# How do I solve a stationary Fokker–Planck equation at small noise when the drift is not a gradient?

## Question

I have a Fokker–Planck equation with a small parameter $\varepsilon$ in front of the diffusion term, and a drift that does not derive from a potential. The ansatz $p_s=Ze^{-\Phi/\varepsilon}$ looks like a Boltzmann factor, but I have no energy to put in for $\Phi$. Which equations fix $\Phi$ and $Z$? In what sense is $\Phi$ a potential, and how is it related to the Gaussian of the linear-noise approximation? I would like to see every step, and then numbers for a bistable model of CO oxidation on a small Pt facet.

## Answer

The exponent $\Phi$ obeys a Hamilton–Jacobi equation, and $Z$ obeys a linear transport equation along the characteristics of that equation. At a stable point the inverse Hessian of $\Phi$ solves the Lyapunov equation of the linear-noise approximation.

### 1. Premises and conventions

For $x\in\mathbb R^n$, with repeated indices summed, the equation is

$$\partial_tp=\mathcal Lp=-\partial_i(A_ip)+\varepsilon\,\partial_i\partial_j(D_{ij}\,p).\tag{1}$$

There is no factor $1/2$ in the second term, and both derivatives act on $D_{ij}$. Subscripts on $\Phi$ denote partial derivatives: $\Phi_i=\partial_i\Phi$, $\Phi_{ij}=\partial_i\partial_j\Phi$, and so on. I make four assumptions.

1. The drift $A(x)$ and the diffusion matrix $D(x)$ are smooth and independent of $t$ and $\varepsilon$. The matrix $D$ is symmetric and positive definite.
2. The drift has a stable zero $x_*$: all eigenvalues of the Jacobian $J_{ij}=\partial_jA_i(x_*)$ have negative real parts.
3. In a neighbourhood $\Omega$ of $x_*$ the stationary density has the asymptotic (WKB) expansion
$$p_s=(Z+\varepsilon Z_1+\dots)\,e^{-\Phi/\varepsilon},\qquad Z>0,\quad\Phi(x_*)=0,\tag{2}$$
which may be differentiated term by term. The functions in it are smooth. They are independent of $\varepsilon$, apart from a normalising constant absorbed in $Z,Z_1,\dots$
4. The Hessian $G_{ij}=\Phi_{ij}(x_*)$ is invertible.

The results hold in $\Omega$, for $\varepsilon\to0$, under these premises.

### 2. Substituting the ansatz

Take $p=Ye^{-\Phi/\varepsilon}$ with any smooth $Y$. Moving a derivative past the exponential replaces $\partial_i$ by $\partial_i-\Phi_i/\varepsilon$. The drift term becomes

$$-\partial_i(A_ip)=e^{-\Phi/\varepsilon}\left[\frac1\varepsilon A_i\Phi_iY-\partial_i(A_iY)\right].$$

In the diffusion term the replacement is made twice, and the two cross terms are equal because $D$ is symmetric:

$$\varepsilon\,\partial_i\partial_j(D_{ij}p)=e^{-\Phi/\varepsilon}\left[\frac1\varepsilon D_{ij}\Phi_i\Phi_jY-2\Phi_i\,\partial_j(D_{ij}Y)-D_{ij}\Phi_{ij}Y+\varepsilon\,\partial_i\partial_j(D_{ij}Y)\right].$$

Define $g_i=\partial_jD_{ij}$ and

$$H(x,P)=A\cdot P+P\cdot DP,\qquad v=A+2D\nabla\Phi,\qquad\sigma=\nabla\cdot A+D_{ij}\Phi_{ij}+2g\cdot\nabla\Phi.$$

Adding the two terms and sorting by powers of $\varepsilon$ gives the identity

$$e^{\Phi/\varepsilon}\mathcal Lp=\frac1\varepsilon H(x,\nabla\Phi)\,Y-\left(v\cdot\nabla Y+\sigma Y\right)+\varepsilon\,\partial_i\partial_j(D_{ij}Y).\tag{3}$$

Now put $Y=Z+\varepsilon Z_1+\dots$ and require $\mathcal Lp_s=0$ order by order. Since $Z>0$, the order $1/\varepsilon$ gives the **Hamilton–Jacobi equation**

$$\boxed{A\cdot\nabla\Phi+\nabla\Phi\cdot D\nabla\Phi=0.}\tag{4}$$

At order $\varepsilon^0$ the function $Z_1$ is multiplied by $H$, which vanishes by (4). What remains is the **transport equation**

$$\boxed{v\cdot\nabla Z+\sigma Z=0.}\tag{5}$$

### 3. The sense in which Φ is a potential

Equation (4) factorises as $(A+D\nabla\Phi)\cdot\nabla\Phi=0$. Calling the bracket $r$, we have

$$\boxed{A=-D\nabla\Phi+r,\qquad r\cdot\nabla\Phi=0.}\tag{6}$$

The drift is thus the sum of a part that descends $\Phi$ and a part tangent to its level surfaces. Along the noise-free motion $\dot x=A$,

$$\frac{d\Phi}{dt}=A\cdot\nabla\Phi=-\nabla\Phi\cdot D\nabla\Phi\le0.$$

So $\Phi$ is a Lyapunov function of that motion, whether or not $A$ is a gradient. It is called the **quasi-potential**.

To interpret $r$, write (1) as $\partial_tp=-\nabla\cdot F$ with the probability current $F_i=A_ip-\varepsilon\,\partial_j(D_{ij}p)$. For $p_s=Ye^{-\Phi/\varepsilon}$,

$$F_i=p_s\left[r_i-\frac{\varepsilon}{Y}\,\partial_j(D_{ij}Y)\right].$$

At leading order, $r$ is the velocity $F/p_s$ of the stationary current. If $r$ vanishes identically, then $D^{-1}A=-\nabla\Phi$ is a gradient. Hence, if $D^{-1}A$ is not a gradient, the stationary state carries a current.

Taking the divergence of $r=A+D\nabla\Phi$ gives $\nabla\cdot r=\nabla\cdot A+D_{ij}\Phi_{ij}+g\cdot\nabla\Phi$. The coefficients of (5) can therefore be written as

$$v=D\nabla\Phi+r,\qquad\sigma=\nabla\cdot r+g\cdot\nabla\Phi.\tag{7}$$

### 4. The Hessian at the stable point

At $x_*$ the drift vanishes, so (4) reads $\nabla\Phi\cdot D\nabla\Phi=0$. Since $D$ is positive definite, $\nabla\Phi(x_*)=0$. With $\xi=x-x_*$ and $D_*=D(x_*)$,

$$A=J\xi+O(\xi^2),\qquad\Phi=\tfrac12\,\xi\cdot G\xi+O(\xi^3).$$

The quadratic terms of (4) are $\xi\cdot(GJ+GD_*G)\,\xi=0$. A quadratic form vanishes for all $\xi$ if and only if the symmetric part of its matrix vanishes, so

$$GJ+J^TG+2GD_*G=0.$$

By premise 4 we may multiply on both sides by $\Sigma=G^{-1}$. This gives the **Lyapunov equation**

$$\boxed{J\Sigma+\Sigma J^T+2D_*=0.}\tag{8}$$

A solution is

$$\Sigma=2\int_0^\infty e^{Jt}D_*\,e^{J^Tt}\,dt.$$

The integral converges by premise 2. It solves (8) because $J\Sigma+\Sigma J^T$ is the integral of the time derivative of $2e^{Jt}D_*e^{J^Tt}$, which equals $-2D_*$.

The solution is unique. The difference $X$ of two solutions obeys $JX+XJ^T=0$, so $e^{Jt}Xe^{J^Tt}$ is constant in time. It also tends to zero, and hence $X=0$. Finally, the integrand is positive definite, so $\Sigma$ and $G$ are too, and $x_*$ is a strict local minimum of $\Phi$.

The linear-noise approximation is defined by replacing $A$ with $J\xi$ and $D$ with $D_*$ in (1). Multiply that equation by $\xi_k\xi_l$ and integrate by parts. The matrix $C_{kl}=\langle\xi_k\xi_l\rangle$ then obeys

$$\dot C=JC+CJ^T+2\varepsilon D_*.$$

By uniqueness its stationary value is $C=\varepsilon\Sigma$. The linear-noise Gaussian is therefore the form (2) with $\Phi$ cut off at second order and the prefactor held constant.

Two consequences of (8) are needed below. First, near $x_*$ we have $v=M\xi+O(\xi^2)$ with

$$M=J+2D_*G=-\Sigma J^T\Sigma^{-1},\tag{9}$$

where the second form is (8) multiplied by $G$ on the right. Thus $M$ is similar to $-J^T$, and its eigenvalues have positive real parts.

Second, $r=(J+D_*G)\xi+O(\xi^2)$, which can be written as

$$r=QG\xi+O(\xi^2),\qquad Q=J\Sigma+D_*.\tag{10}$$

Equation (8) says that $Q+Q^T=0$. The trace of an antisymmetric matrix times a symmetric one is zero, so $\nabla\cdot r=\operatorname{tr}(QG)=0$ at $x_*$. By (7), $\sigma(x_*)=0$.

### 5. Characteristics and least action

The characteristics are the curves $\dot x=v(x)$. Put $P=\nabla\Phi$ and note that $v=\partial H/\partial P$. Differentiating (4) with respect to $x_k$ gives $\partial H/\partial x_k+\Phi_{ki}v_i=0$, and along a characteristic $\dot P_k=\Phi_{ki}v_i$. The characteristics therefore obey Hamilton's equations on the surface $H=0$:

$$\dot x=A+2DP,\qquad\dot P_k=-P_i\,\partial_kA_i-P_iP_j\,\partial_kD_{ij}.\tag{11}$$

Along them, by (4),

$$\dot\Phi=P\cdot v=P\cdot DP\ge0.\tag{12}$$

From here on, take $\Omega$ to be a bounded region around $x_*$ with a constant value $\Phi=\Phi_b>0$ on its boundary, and with no zero of $\nabla\Phi$ other than $x_*$ inside it or on the boundary. Such regions exist because $G$ is positive definite.

Followed backwards in time, a characteristic lowers $\Phi$, so it stays in $\Omega$ and tends to $x_*$. By (9) it does so exponentially. Every point of $\Omega$ other than $x_*$ thus lies on a characteristic that leaves $x_*$ at $t=-\infty$, with $P=G\xi$ to first order. Integrating (11) and (12) from these initial data constructs $\Phi$.

The same curves solve a variational problem. For a path $x(t)$ in $\Omega$, define the action

$$S=\frac14\int(\dot x-A)\cdot D^{-1}(\dot x-A)\,dt.$$

Insert $\dot x-A=(\dot x-v)+2D\nabla\Phi$ and use $v\cdot\nabla\Phi=\nabla\Phi\cdot D\nabla\Phi$ from (12). The integrand becomes

$$\tfrac14(\dot x-A)\cdot D^{-1}(\dot x-A)=\tfrac14(\dot x-v)\cdot D^{-1}(\dot x-v)+\dot x\cdot\nabla\Phi.$$

The first term on the right is non-negative and vanishes on a characteristic. The second is $d\Phi/dt$. For paths in $\Omega$ that start at $x_*$ at $t=-\infty$ and reach $x$ at $t=0$, it follows that

$$\Phi(x)=\min S.$$

The quasi-potential is the least action needed to reach $x$ from the stable point. The minimising path climbs with velocity $D\nabla\Phi+r$, whereas noise-free relaxation descends with velocity $-D\nabla\Phi+r$. One is the time reverse of the other if and only if $r=0$ along the path.

### 6. The prefactor

Along a characteristic, (5) is the ordinary differential equation $d\ln Z/dt=-\sigma$. For the characteristic with $x(0)=x$,

$$Z(x)=Z(x_*)\exp\left[-\int_{-\infty}^0\sigma(x(t))\,dt\right].$$

The integral converges because $\sigma$ is smooth, $\sigma(x_*)=0$, and $x(t)$ approaches $x_*$ exponentially as $t\to-\infty$.

Let $W$ be the stationary probability of $\Omega$. Laplace's method, applied at the single minimum of $\Phi$, gives

$$W=Z(x_*)\sqrt{(2\pi\varepsilon)^n\det\Sigma}\;[1+O(\varepsilon)].$$

The small-noise solution is then

$$\boxed{p_s(x)=\frac{W}{\sqrt{(2\pi\varepsilon)^n\det\Sigma}}\exp\left[-\frac{\Phi(x)}{\varepsilon}-\int_{-\infty}^0(\nabla\cdot r+g\cdot\nabla\Phi)\,dt\right][1+O(\varepsilon)].}\tag{13}$$

The equations in $\Omega$ are linear and homogeneous in $p_s$, so they leave $W$ undetermined. With several stable points, (13) applies around each, with its own $W$ and its own zero of $\Phi$. Averages conditional on being in $\Omega$, written $\langle\cdots\rangle$ below, do not depend on $W$.

As a check, take $n=1$. Then (6) forces $r=0$, so $\Phi'=-A/D$. Equation (5) becomes $D\Phi'Z'+D'\Phi'Z=0$, whence $Z\propto1/D$. The last term of (3) vanishes for this prefactor, so

$$p_s\propto\frac1D\exp\left(\frac1\varepsilon\int\frac AD\,dx\right)$$

solves the stationary equation at every $\varepsilon$.

### 7. The first terms beyond the Gaussian

Let a superscript $(m)$ denote the part of a Taylor series that has degree $m$ in $\xi$. The cubic terms of (4) are

$$M\xi\cdot\nabla\Phi^{(3)}=-A^{(2)}\cdot G\xi-G\xi\cdot D^{(1)}G\xi.\tag{14}$$

On cubic forms, the eigenvalues of the operator $M\xi\cdot\nabla$ are sums of three eigenvalues of $M$. Their real parts are positive, so (14) is a linear system with a unique solution $\Phi^{(3)}$.

With $\Phi$ known to third order, $\nabla\sigma(x_*)$ is known. The linear terms of (5) then fix the slope $z=\nabla\ln Z(x_*)$:

$$M^Tz=-\nabla\sigma(x_*).\tag{15}$$

Both corrections displace the mean. For $\xi$ of order $\sqrt\varepsilon$,

$$p_s\propto e^{-\xi\cdot G\xi/2\varepsilon}\left[1+z\cdot\xi-\frac{\Phi^{(3)}}{\varepsilon}+O(\varepsilon)\right],$$

where $\Phi^{(3)}=\tfrac16\Phi_{jkl}\xi_j\xi_k\xi_l$, with the derivatives taken at $x_*$. The terms of order $\varepsilon$ in the bracket are even in $\xi$ and drop out of the first moment. By Wick's theorem, the Gaussian average of $\xi_i\Phi^{(3)}$ consists of three equal pairings, so

$$\langle\xi_i\rangle=\varepsilon\,\Sigma_{ij}\left(z_j-\tfrac12\Phi_{jkl}\Sigma_{kl}\right)+O(\varepsilon^2).\tag{16}$$

There is a second route to the mean that uses neither $z$ nor $\Phi^{(3)}$. Multiply $\mathcal Lp_s=0$ by $\xi_i$ and integrate by parts over $\Omega$. This gives $\langle A_i\rangle=0$, up to boundary terms that carry the factor $e^{-\Phi_b/\varepsilon}$. Expanding $A$ to second order and using $\langle\xi_k\xi_l\rangle=\varepsilon\Sigma_{kl}+O(\varepsilon^2)$, we find

$$\langle\xi_i\rangle=-\frac\varepsilon2\,(J^{-1})_{ij}\,\Sigma_{kl}\,\partial_k\partial_lA_j(x_*)+O(\varepsilon^2).\tag{17}$$

Comparing (16) with (17) tests the Hamilton–Jacobi and transport equations together.

### 8. Closed forms in two dimensions

For $n=2$, put $\tau=\operatorname{tr}J$, $\Delta=\det J$ and $K=J-\tau\mathbb 1$. Premise 2 means $\tau<0$ and $\Delta>0$. The Cayley–Hamilton theorem gives $JK=-\Delta\mathbb 1$. With this relation, substitution into (8) and (10) confirms that

$$\Sigma=-\frac{\Delta D_*+KD_*K^T}{\tau\Delta},\qquad Q=\frac{D_*J^T-JD_*}{\tau}.\tag{18}$$

Write $q=Q_{12}$. The matrix $QG$ has zero trace and determinant $q^2/\det\Sigma$, so its eigenvalues are $\pm i\omega$ with

$$\omega=\frac{|q|}{\sqrt{\det\Sigma}}.$$

Close to $x_*$, the flow $r$ runs round the ellipses $\xi\cdot G\xi=\text{const}$ with angular frequency $\omega$. With $x_1$ to the right and $x_2$ upwards, it is clockwise for $q>0$.

### 9. CO oxidation on a small Pt facet

Model the facet as $N$ equivalent sites with well-mixed adsorbates, and assume $N$ = 10000. Let $x_1$ be the CO coverage, $x_2$ the O coverage and $s=1-x_1-x_2$ the vacant fraction. Step $\mu$ occurs at the rate $Nw_\mu(x)$ and changes the numbers of adsorbed CO and O by $\nu_\mu$. The rate laws and constants in the table are assumed, so the results belong to this model and are not data for platinum.

| Step | $\nu_\mu$ | $w_\mu$ | Assumed $k_\mu$ (s⁻¹) |
|---|---|---|---|
| CO adsorption | $(1,0)$ | $k_1s$ | 4 |
| CO desorption | $(-1,0)$ | $k_2x_1$ | 0.4 |
| Dissociative O₂ adsorption | $(0,2)$ | $k_3s^2$ | 5 |
| Associative O₂ desorption | $(0,-2)$ | $k_4x_2^2$ | 0.01 |
| CO + O → CO₂ | $(-1,-1)$ | $k_5x_1x_2$ | 20 |

The master equation of these steps is

$$\partial_tp=N\sum_\mu\left[(w_\mu p)(x-\nu_\mu/N)-(w_\mu p)(x)\right].$$

I define the model as its Taylor expansion through second order in $\nu_\mu/N$. This is (1) with $\varepsilon=1/N$, $A=\sum_\mu\nu_\mu w_\mu$ and $D=\tfrac12\sum_\mu\nu_\mu\nu_\mu^Tw_\mu$, that is,

$$A=\begin{pmatrix}w_1-w_2-w_5\\2w_3-2w_4-w_5\end{pmatrix},\qquad D=\frac12\begin{pmatrix}w_1+w_2+w_5&w_5\\w_5&4w_3+4w_4+w_5\end{pmatrix}.$$

For $x_1,x_2,s>0$ all rates are positive and the jumps span the plane, so $D$ is positive definite.

**Fixed points.** The condition $A_1=0$ gives

$$x_2=\frac{k_1-(k_1+k_2)x_1}{k_1+k_5x_1}.$$

Inserting this in $A_2=0$ and clearing the denominator leaves a quartic in $x_1$. One root is negative, and the other three are these:

| | O-rich state | Middle state | CO-rich state |
|---|---|---|---|
| $x_1$ | 0.162 | 0.574 | 0.864 |
| $x_2$ | 0.454 | 0.0951 | 0.00923 |
| $\tau$ (s⁻¹) | −24.4 | −24.4 | −24.4 |
| $\Delta$ (s⁻²) | 26.1 | −17.8 | 33.1 |

The outer states have $\tau<0$ and $\Delta>0$ and are stable. The middle one has $\Delta<0$ and is a saddle. The model is therefore bistable, and I apply premises 3 and 4 around each stable state.

**Quadratic order.** Equation (18) gives:

| | O-rich state | CO-rich state |
|---|---|---|
| $\Sigma_{11},\ \Sigma_{12},\ \Sigma_{22}$ | 0.351, −0.441, 0.878 | 0.317, −0.0446, 0.0182 |
| $G_{11},\ G_{12},\ G_{22}$ | 7.72, 3.88, 3.09 | 4.81, 11.8, 83.9 |
| Standard deviation of CO coverage, $\sqrt{\Sigma_{11}/N}$ | 0.00593 | 0.00563 |
| Standard deviation of O coverage, $\sqrt{\Sigma_{22}/N}$ | 0.00937 | 0.00135 |
| $q$ (s⁻¹) | 0.321 | −0.103 |
| $\omega$ (s⁻¹) | 0.951 | 1.67 |

In both states $q\ne0$, so the drift has a part $r$ that circulates along the contours of $\Phi$. The stationary current runs clockwise round the O-rich state and anticlockwise round the CO-rich state.

**Next order.** Write $\Phi^{(3)}=b_0\xi_1^3+b_1\xi_1^2\xi_2+b_2\xi_1\xi_2^2+b_3\xi_2^3$. Equation (14) is four linear equations for the $b_m$, and (15) is two for $z$. In the last four rows below, $N\langle\xi\rangle$ is the shift of the mean numbers of adsorbed CO and O from their fixed-point values, at leading order in $1/N$.

| | O-rich state | CO-rich state |
|---|---|---|
| $b_0,\ b_1,\ b_2,\ b_3$ | −8.50, −1.60, −0.0708, −0.225 | 12.0, 46.3, 109, −934 |
| $z_1,\ z_2$ | −2.74, 2.12 | 6.12, −32.3 |
| Part of $N\langle\xi\rangle$ from $z$ | -1.902, 3.076 | 3.380, -0.860 |
| Part of $N\langle\xi\rangle$ from $\Phi^{(3)}$ | 2.196, -2.405 | -5.002, 1.251 |
| Their sum, equation (16) | 0.295, 0.670 | -1.622, 0.391 |
| $N\langle\xi\rangle$ from equation (17) | 0.295, 0.670 | -1.622, 0.391 |

The last two rows agree: in both states, the cubic term of the quasi-potential and the slope of the prefactor add up to the shift that the moment equation requires.

The plot below shows what the slope $z$ and the cubic term $\Phi^{(3)}$ each add, at leading order, to the Gaussian density of $u=\xi_1/\sqrt{\Sigma_{11}/N}$ in the O-rich state, for $N$ = 10000 and with the O coverage integrated out. The prefactor moves probability towards lower CO coverage, while the cubic term moves it towards higher coverage and acts further out in the tails. Their shifts of the mean nearly cancel, but their sum leaves the density skewed, with a heavier tail on the side of high CO coverage.

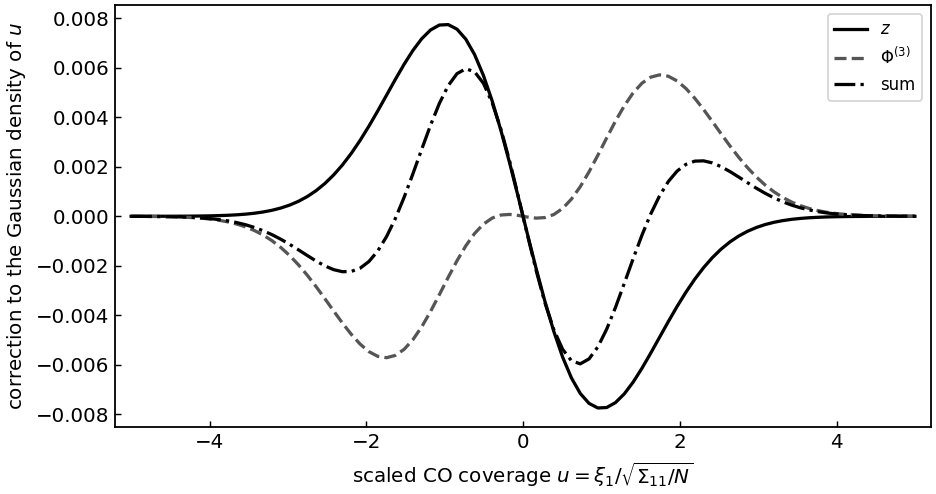

